# Left and right eigenvectors and the two-sided Rayleigh quotient

## Premises and notation

Let $A$ be a complex $n\times n$ matrix with $n\ge 2$; it need not be Hermitian or diagonalisable. The superscripts $T$ and $H$ denote the transpose and the conjugate transpose, and a bar denotes the complex conjugate. The symbol $\|\cdot\|$ is the Euclidean norm of a vector and the induced norm of a matrix. A number added to a matrix stands for that multiple of the identity $I$.

Let $E$ be a simple eigenvalue of $A$, that is, a simple root of its characteristic polynomial. Its right eigenvector $x$ and left eigenvector $y$ are normalised by

$$Ax=Ex,\qquad y^HA=Ey^H,\qquad \|x\|=\|y\|=1 .$$

Write $s=y^Hx$ and $B=A-E$, so that $Bx=0$ and $y^HB=0$. For trial vectors $u$ and $v$ with $v^Hu\ne0$, the two-sided and the one-sided Rayleigh quotient are

$$\rho(v,u)=\frac{v^HAu}{v^Hu},\qquad \sigma(u)=\frac{u^HAu}{u^Hu}.$$

## Statements

**1. Overlap and projector.** The overlap $s$ is not zero. The matrix $P=xy^H/s$ is a projector that commutes with $A$, and

$$\|P\|=\kappa,\qquad \kappa\equiv\frac{1}{|y^Hx|}\ge 1 . \tag{1}$$

With $Q=I-P$ there is a matrix $S$, the reduced resolvent, such that

$$BS=SB=Q,\qquad PS=SP=0 . \tag{2}$$

**2. Sensitivity.** If $A$ is a continuously differentiable function of a real parameter, so is $E$ near the given matrix, and

$$dE=\frac{y^H\,dA\,x}{y^Hx}. \tag{3}$$

The largest value of $|dE|/\|dA\|$ over all directions $dA$ is $\kappa$, the condition number of $E$.

**3. Two-sided quotient.** Trial vectors with $y^Hu\neq0$ and $v^Hx\ne0$ can be scaled, without changing either quotient, so that

$$u=x+\xi,\qquad v=y+\eta,\qquad y^H\xi=0,\qquad \eta^Hx=0 . \tag{4}$$

This scaling defines the errors $\xi$ and $\eta$ throughout. Then

$$\rho-E=\frac{\eta^HB\xi}{s+\eta^H\xi},\qquad |\rho-E|\le\frac{\kappa\|B\|\,\|\xi\|\,\|\eta\|}{1-\kappa\|\xi\|\,\|\eta\|}, \tag{5}$$

where the inequality requires $\kappa\|\xi\|\|\eta\|<1$.

**4. One-sided quotient.** For the same $u$,

$$\sigma-E=\frac{x^HB\xi+\xi^HB\xi}{\|x+\xi\|^2}. \tag{6}$$

The term linear in $\xi$ vanishes for all $\xi$ allowed by (4) if and only if $\kappa=1$. For $\kappa>1$ the one-sided quotient therefore has a first-order error.

**5. Two-sided Rayleigh iteration.** Define the iteration by

$$\rho_m=\rho(v_m,u_m),\qquad (A-\rho_m)u_{m+1}\propto u_m,\qquad (A-\rho_m)^Hv_{m+1}\propto v_m . \tag{7}$$

Put $\epsilon_m=\max(\|\xi_m\|,\|\eta_m\|)$ and $K=4\kappa\|B\|\|S\|$, and suppose that $K\epsilon_0^2<1$. Then either some $\rho_m$ equals $E$, which ends the iteration, or every step is defined and

$$\epsilon_{m+1}\le K\epsilon_m^3,\qquad |\rho_m-E|\le\frac{(K\epsilon_0^2)^{3^m}}{2\|S\|}. \tag{8}$$

The convergence is thus at least cubic. If the shift $\sigma_m=\sigma(u_m)$ replaces $\rho_m$, the step has a quadratic term:

$$\xi_{m+1}=-(x^HB\xi_m)\,S\xi_m+O(\|\xi_m\|^3). \tag{9}$$

**6. Residuals and Ritz values.** Let $p=(A-\rho)u$ and $q=(A-\rho)^Hv$ be the right and left residuals, and let $\mu=\rho-E$ satisfy $|\mu|\|S\|<1$. Then

$$\rho-E=\frac{q^H(I-\mu S)^{-2}S\,p}{v^Hu}. \tag{10}$$

A Ritz value of a two-sided Krylov or Davidson projection is the two-sided quotient of its Ritz vectors, provided their overlap is not zero. It therefore obeys (5) and (10) under the conditions of those formulas.

**7. Complex-symmetric matrices.** If $A^T=A$, one may take $y=\bar x$ and $v=\bar u$. Then

$$\kappa=\frac1{|x^Tx|},\qquad dE=\frac{x^T\,dA\,x}{x^Tx},\qquad \rho=\frac{u^TAu}{u^Tu}=E+\frac{\xi^TB\xi}{x^Tx+\xi^T\xi}, \tag{11}$$

and a step of (7) takes one linear solve.

## Proofs

### 1. Overlap, projector and resolvent

Choose a unitary matrix $U$ whose first column is $x$. Since $Ax=Ex$,

$$U^HAU=\begin{pmatrix}E&b^H\\0&C\end{pmatrix}$$

with a vector $b$ and a square matrix $C$ of dimension $n-1$. The characteristic polynomial is $(E-\lambda)\det(C-\lambda)$. Because $E$ is a simple root, $C-E$ is invertible. Hence $B$ has rank $n-1$, and each of the two eigenvectors is unique up to a factor.

The row $(1,z^H)$ is a left eigenvector of the block matrix when $b^H+z^HC=Ez^H$. Up to a phase, therefore,

$$y=\frac{1}{\sqrt{1+\|z\|^2}}\,U\begin{pmatrix}1\\z\end{pmatrix},\qquad z^H=-b^H(C-E)^{-1}.$$

The vector $x$ is $U$ times the first coordinate vector, so $|s|=(1+\|z\|^2)^{-1/2}\neq0$ and

$$\kappa=\sqrt{1+\|z\|^2},\qquad x^HB=(0,\;b^H)\,U^H . \tag{12}$$

The relation $y^Hx=s$ gives $P^2=P$. The eigenvalue equations give $BP=PB=0$, so $P$ commutes with $A$. For any vector $h$ the Cauchy–Schwarz inequality gives $\|Ph\|=|y^Hh|/|s|\le\kappa\|h\|$, with equality at $h=y$. This proves (1).

The range of $Q$ consists of the vectors $h$ with $y^Hh=0$. The matrix $B$ maps this subspace into itself because $y^HB=0$. The map is one-to-one, because the null vectors of $B$ are multiples of $x$ and $y^Hx\ne0$. Define $S$ as the inverse of $B$ on this subspace, and put $Sx=0$. Splitting an arbitrary vector as $h=Ph+Qh$ then gives (2).

For $|\mu|\|S\|<1$ the geometric series shows that $I-\mu S$ is invertible and that

$$S_\mu\equiv(I-\mu S)^{-1}S,\qquad \|S_\mu\|\le\frac{\|S\|}{1-|\mu|\|S\|}.$$

By (2), $(B-\mu)S=Q-\mu S=Q(I-\mu S)$, and so $(B-\mu)S_\mu=Q$. For $\mu\neq0$ one also has $(B-\mu)(-P/\mu)=P$. Adding the two relations gives the resolvent near $E$:

$$(A-E-\mu)^{-1}=-\frac{P}{\mu}+S_\mu,\qquad 0<|\mu|\|S\|<1 . \tag{13}$$

### 2. Sensitivity

Let $A(t)$ be the family, with $A(0)=A$. Consider the equations

$$[A(t)-E(t)]\,x(t)=0,\qquad y^Hx(t)=s,$$

in which $y$ is held fixed. Their linearisation in the unknowns at $t=0$ maps a change $(h,\lambda)$ of the vector and the eigenvalue to $(Bh-\lambda x,\;y^Hh)$.

Suppose that this image is zero. Multiplying the first part by $y^H$ gives $\lambda s=0$, so $\lambda=0$. Then $Bh=0$ makes $h$ a multiple of $x$, and $y^Hh=0$ forces $h=0$. The linearisation is thus invertible, and the implicit function theorem supplies continuously differentiable $E(t)$ and $x(t)$ near $t=0$.

Differentiation at $t=0$ gives

$$(dA-dE)\,x+B\,dx=0 .$$

Multiplication by $y^H$ removes the last term and leaves (3). Since $x$ and $y$ are unit vectors, $|y^H\,dA\,x|\le\|dA\|$, and hence $|dE|\le\kappa\|dA\|$. The perturbation $dA=yx^H\,dt$ has norm $|dt|$ and gives $dE=dt/s$, so the bound is attained.

### 3. Two-sided quotient

A nonzero factor in $u$ or $v$ cancels between the numerator and the denominator of either quotient. Multiply $u$ by $s/(y^Hu)$ and $v^H$ by $s/(v^Hx)$. The scaled vectors satisfy $y^Hu=v^Hx=s$, which is (4).

By the definition of $\rho$,

$$\rho-E=\frac{v^HBu}{v^Hu}.$$

The numerator and the denominator expand as

$$v^HBu=y^HBx+y^HB\xi+\eta^HBx+\eta^HB\xi=\eta^HB\xi,$$

$$v^Hu=s+y^H\xi+\eta^Hx+\eta^H\xi=s+\eta^H\xi .$$

The first line uses $Bx=0$ and $y^HB=0$, and the second uses (4). Their ratio is the identity in (5). The inequality follows from $|\eta^HB\xi|\le\|B\|\|\xi\|\|\eta\|$ and $|s+\eta^H\xi|\ge1/\kappa-\|\xi\|\|\eta\|$.

There is no term linear in the errors, so $\rho$ is stationary at $(y,x)$, and $\rho=E$ if either error is zero. The product order is attained: for $\xi\ne0$, take $\eta$ along $Q^HB\xi$. This direction satisfies (4) and makes the numerator a nonzero multiple of $\|B\xi\|^2$.

### 4. One-sided quotient

Here $\sigma-E=u^HBu/u^Hu$ and $Bu=B\xi$, which gives (6). The linear term survives because $x^H$, unlike $y^H$, need not annihilate $B$.

The allowed $\xi$ fill the range of $Q$, and $BQ=B$. The linear term therefore vanishes for all of them if and only if $x^HB=0$. By (12) this is equivalent to $b=0$, hence to $z=0$, and hence to $\kappa=1$. A Hermitian matrix has $y=x$ up to a phase, so its one-sided quotient has a second-order error.

### 5. Iteration

Take a shift $E+\mu$ with $0<|\mu|\|S\|<1$. By (4), $Pu_m=x$, and by (2), $S_\mu x=0$. Equation (13) then gives

$$(A-E-\mu)^{-1}u_m=-\frac{x}{\mu}+S_\mu\xi_m .$$

Multiplication by $-\mu$ restores the scaling (4), since $y^HS_\mu=0$. The left equation is treated in the same way, by applying (13) to the row $v_m^H$. The new errors are

$$\xi_{m+1}=-\mu S_\mu\xi_m,\qquad \eta_{m+1}^H=-\mu\,\eta_m^HS_\mu . \tag{14}$$

Now let $\mu=\rho_m-E\neq0$ and assume $K\epsilon_m^2<1$. Since $n\ge2$, the projector $Q$ is not zero, so $1\le\|Q\|\le\|B\|\|S\|$ and $K\ge4\kappa$. It follows that $\kappa\epsilon_m^2<1/4$. The denominator of the bound in (5) thus exceeds $1/2$, and

$$|\mu|\le2\kappa\|B\|\,\|\xi_m\|\,\|\eta_m\|\le\frac{K\epsilon_m^2}{2\|S\|}<\frac1{2\|S\|}. \tag{15}$$

Hence (13) applies, the step is defined, and $\|S_\mu\|\le2\|S\|$. Inserting the first inequality of (15) into (14) gives

$$\|\xi_{m+1}\|\le K\|\xi_m\|^2\|\eta_m\|,\qquad \|\eta_{m+1}\|\le K\|\eta_m\|^2\|\xi_m\| .$$

These imply $\epsilon_{m+1}\le K\epsilon_m^3$, and so $K\epsilon_{m+1}^2\le(K\epsilon_m^2)^3<1$. The assumption is reproduced, and induction gives $K\epsilon_m^2\le(K\epsilon_0^2)^{3^m}$. Together with (15) this proves (8).

For the one-sided shift, (6) gives $\mu=x^HB\xi_m+O(\|\xi_m\|^2)$, while $S_\mu=S+O(|\mu|)$. Substitution into (14) yields (9). Since $S$ is one-to-one on the range of $Q$, the quadratic term is nonzero whenever $x^HB\xi_m\ne0$.

### 6. Residuals and Ritz values

Both sides of (10) are unchanged by rescaling $u$ and $v$, so the scaling (4) may be used. Then $p=-\mu x+(B-\mu)\xi$, and (2) gives $Sp=(I-\mu S)\xi$. Hence $\xi=S_\mu p$, and in the same way $\eta^H=q^HS_\mu$. Since $B$ commutes with $S$ and $SBS=S$,

$$\eta^HB\xi=q^HS_\mu BS_\mu\,p=q^H(I-\mu S)^{-2}S\,p .$$

Division by $v^Hu$ gives (10).

Let the columns of $V$ and $W$ span right and left search spaces of equal dimension, with $W^HV$ invertible. A Ritz value $\lambda$ and its coefficient vectors $a$ and $a'$ solve the projected problem

$$W^H(A-\lambda)V\,a=0,\qquad a'^H\,W^H(A-\lambda)V=0 .$$

The Ritz vectors are $u=Va$ and $v=Wa'$. Multiplying the first equation by $a'^H$ gives $v^HAu=\lambda\,v^Hu$, so $\lambda=\rho(v,u)$ when $v^Hu\ne0$.

### 7. Complex-symmetric matrices

Transposing $Ax=Ex$ and using $A^T=A$ gives $x^TA=Ex^T$. Thus $y=\bar x$ is a unit left eigenvector and $s=x^Tx$. The choice $v=\bar u$ makes $\eta=\bar\xi$, and (1), (3) and (5) become (11).

The matrix $(A-\rho_m)^H$ is now the complex conjugate of $A-\rho_m$. If $v_m=\bar u_m$, the left equation in (7) is the complex conjugate of the right one. It is solved by $v_{m+1}=\bar u_{m+1}$, without a second linear solve.

## Illustration: a model H⁻ resonance

### The model and its matrix

Use atomic units and a fixed nucleus. The model has one doubly excited configuration of H⁻, with energy $E_d$ and amplitude $c$. It is coupled to one open channel, consisting of an H(1s) atom of energy $E_t=-1/2$ and a free s-wave electron with radial function $\psi(r)$, $\psi(0)=0$:

$$E_d\,c+\int_0^\infty w\psi\,dr=Ec,\qquad \Big(E_t-\frac12\frac{d^2}{dr^2}\Big)\psi+wc=E\psi,\qquad w(r)=2g\beta^{3/2}re^{-\beta r}.$$

The assumed parameters are $E_d$ = −0.15 hartree, $g$ = 0.02 hartree and $\beta$ = 1 bohr⁻¹. All results below are those of this model.

A resonance is a solution with an outgoing wave $e^{ikr}$, where $k^2=2(E-E_t)$ and $\operatorname{Re}k>0$. Its energy is written $E=E_r-i\Gamma/2$. With $c=1$ and $D=\beta^2+k^2$, the second equation is solved by

$$\psi=\frac{4g\beta^{3/2}}{D}\Big[re^{-\beta r}+\frac{2\beta}{D}\big(e^{-\beta r}-e^{ikr}\big)\Big].$$

For $\operatorname{Im}k>-\beta$ the integral in the first equation converges and gives

$$E=E_d-2g^2\,\frac{5\beta^2-4i\beta k-k^2}{(\beta-ik)^4}. \tag{16}$$

Complex scaling replaces $\psi(r)$ by $e^{i\theta/2}\psi(re^{i\theta})$, and $w$ likewise. For $-\arg k<\theta<\pi/2$ both scaled functions decay, and rotation of the contour leaves the integral of $w\psi$ unchanged. The kinetic operator acquires the factor $e^{-2i\theta}$. The scaled $w$ enters both equations without conjugation, so a real basis gives a complex-symmetric matrix.

Assume the angle $\theta$ = 0.7 rad and a basis of six orthonormal Laguerre functions,

$$\chi_j(r)=\frac{(2\beta)^{3/2}\,re^{-\beta r}L_j^{(2)}(2\beta r)}{\sqrt{(j+1)(j+2)}},\qquad j=0,\dots,5 .$$

With the doubly excited configuration placed first, the Hamiltonian is the $7\times7$ matrix

$$A=\begin{pmatrix}E_d&\mathbf w^T\\ \mathbf w&E_t+e^{-2i\theta}T\end{pmatrix}.$$

Its elements are integrals of polynomials times exponentials, which evaluate to

$$T_{jl}=T_{lj}=\beta^2\Bigg[\frac{2j+3}{3}\sqrt{\frac{(j+1)(j+2)}{(l+1)(l+2)}}-\frac{\delta_{jl}}2\Bigg]\quad(j\le l),$$

$$\mathbf w_j=g\sqrt{\frac{(j+1)(j+2)}2}\;\frac{[\,i\tan(\theta/2)]^j}{\cos^3(\theta/2)} .$$

### Eigenvalue and condition number

Inverse iteration with the fixed shift $E_d$ gives the eigenvalue nearest to $E_d$, which is simple. It has $E_r$ = −0.149200 hartree and $\Gamma$ = 0.00256 hartree, or 69.6 meV. It differs from the root of (16) by 7.3 × 10⁻⁸ hartree in modulus.

Choose the phase of $x$ so that its first component is positive. Equation (11) gives $\kappa$ = 1.00510. A central difference of the eigenvalue along the direction $yx^H$, with step 0.0001 hartree, has the modulus 1.00510, in agreement with statement 2.

### The two quotients

Let $d$ be the unit vector obtained by applying $Q$ to the coordinate vector of $\chi_0$ and normalising. The trial vector $u=x+\tau d$ has the error $\|\xi\|=\tau$. Direct evaluation of the quotients, with $v=\bar u$, gives:

| $\tau$ | $\lvert\rho-E\rvert$ (hartree) | $\lvert\sigma-E\rvert$ (hartree) |
|---|---|---|
| 0.01 | 5.59 × 10⁻⁵ | 3.97 × 10⁻⁴ |
| 0.001 | 5.59 × 10⁻⁷ | 3.75 × 10⁻⁵ |
| 0.0001 | 5.59 × 10⁻⁹ | 3.74 × 10⁻⁶ |

By (11) the leading term of the two-sided error is $\tau^2$ times $|d^TBd/s|$ = 0.559 hartree. By (6) the leading term of the one-sided error is $\tau$ times $|x^HBd|$ = 0.0373 hartree. The last row agrees with both to within one percent. The one-sided error is of first order although $\kappa$ exceeds 1 by no more than one percent.

The gap between the two errors widens steadily as $\tau$ decreases: plotted on logarithmic axes for $u=x+\tau d$, with the matrix and the direction $d$ fixed, $|\rho-E|$ falls with slope 2 and $|\sigma-E|$ only with slope 1. The one-sided error rises above its linear term at the largest $\tau$, where the quadratic term of (6) becomes comparable with it. The bound (5) runs parallel to the two-sided error and exceeds it by a factor of about 17.

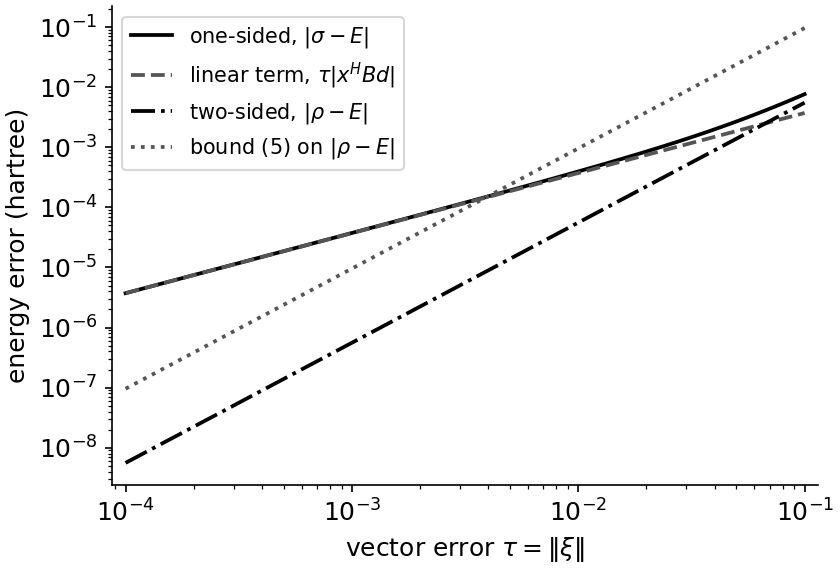

### The two iterations

Start from the pure doubly excited configuration, $u_0=v_0=(1,0,\dots,0)^T$. The norms are $\|B\|$ = 9.54 hartree and $\|S\|$ = 2.88 hartree⁻¹, so $K$ = 111. The starting error gives $K\epsilon_0^2$ = 0.484, which is below 1, so statement 5 applies.

Because $u_0$ is real, both iterations begin with the shift $E_d$ and share $u_1$. In the table the vector errors come from the linear solves, and the energy errors, in hartree, are evaluated from the right-hand sides of (11) and (6).

| $m$ | $\lVert\xi_m\rVert$, two-sided | $\lvert\rho_m-E\rvert$ | $\lVert\xi_m\rVert$, one-sided | $\lvert\sigma_m-E\rvert$ |
|---|---|---|---|---|
| 0 | 0.0662 | 0.00151 | 0.0662 | 0.00151 |
| 1 | 2.53 × 10⁻⁴ | 2.46 × 10⁻⁸ | 2.53 × 10⁻⁴ | 9.96 × 10⁻⁶ |
| 2 | 1.65 × 10⁻¹¹ | 8.02 × 10⁻²³ | 6.67 × 10⁻⁹ | 2.47 × 10⁻¹⁰ |

For the two-sided iteration the ratios $\epsilon_{m+1}/\epsilon_m^3$ are 0.873 and 1.02, both below $K$, as (8) requires. After two linear solves in each iteration, the vector error with the one-sided shift is 400 times that with the two-sided shift.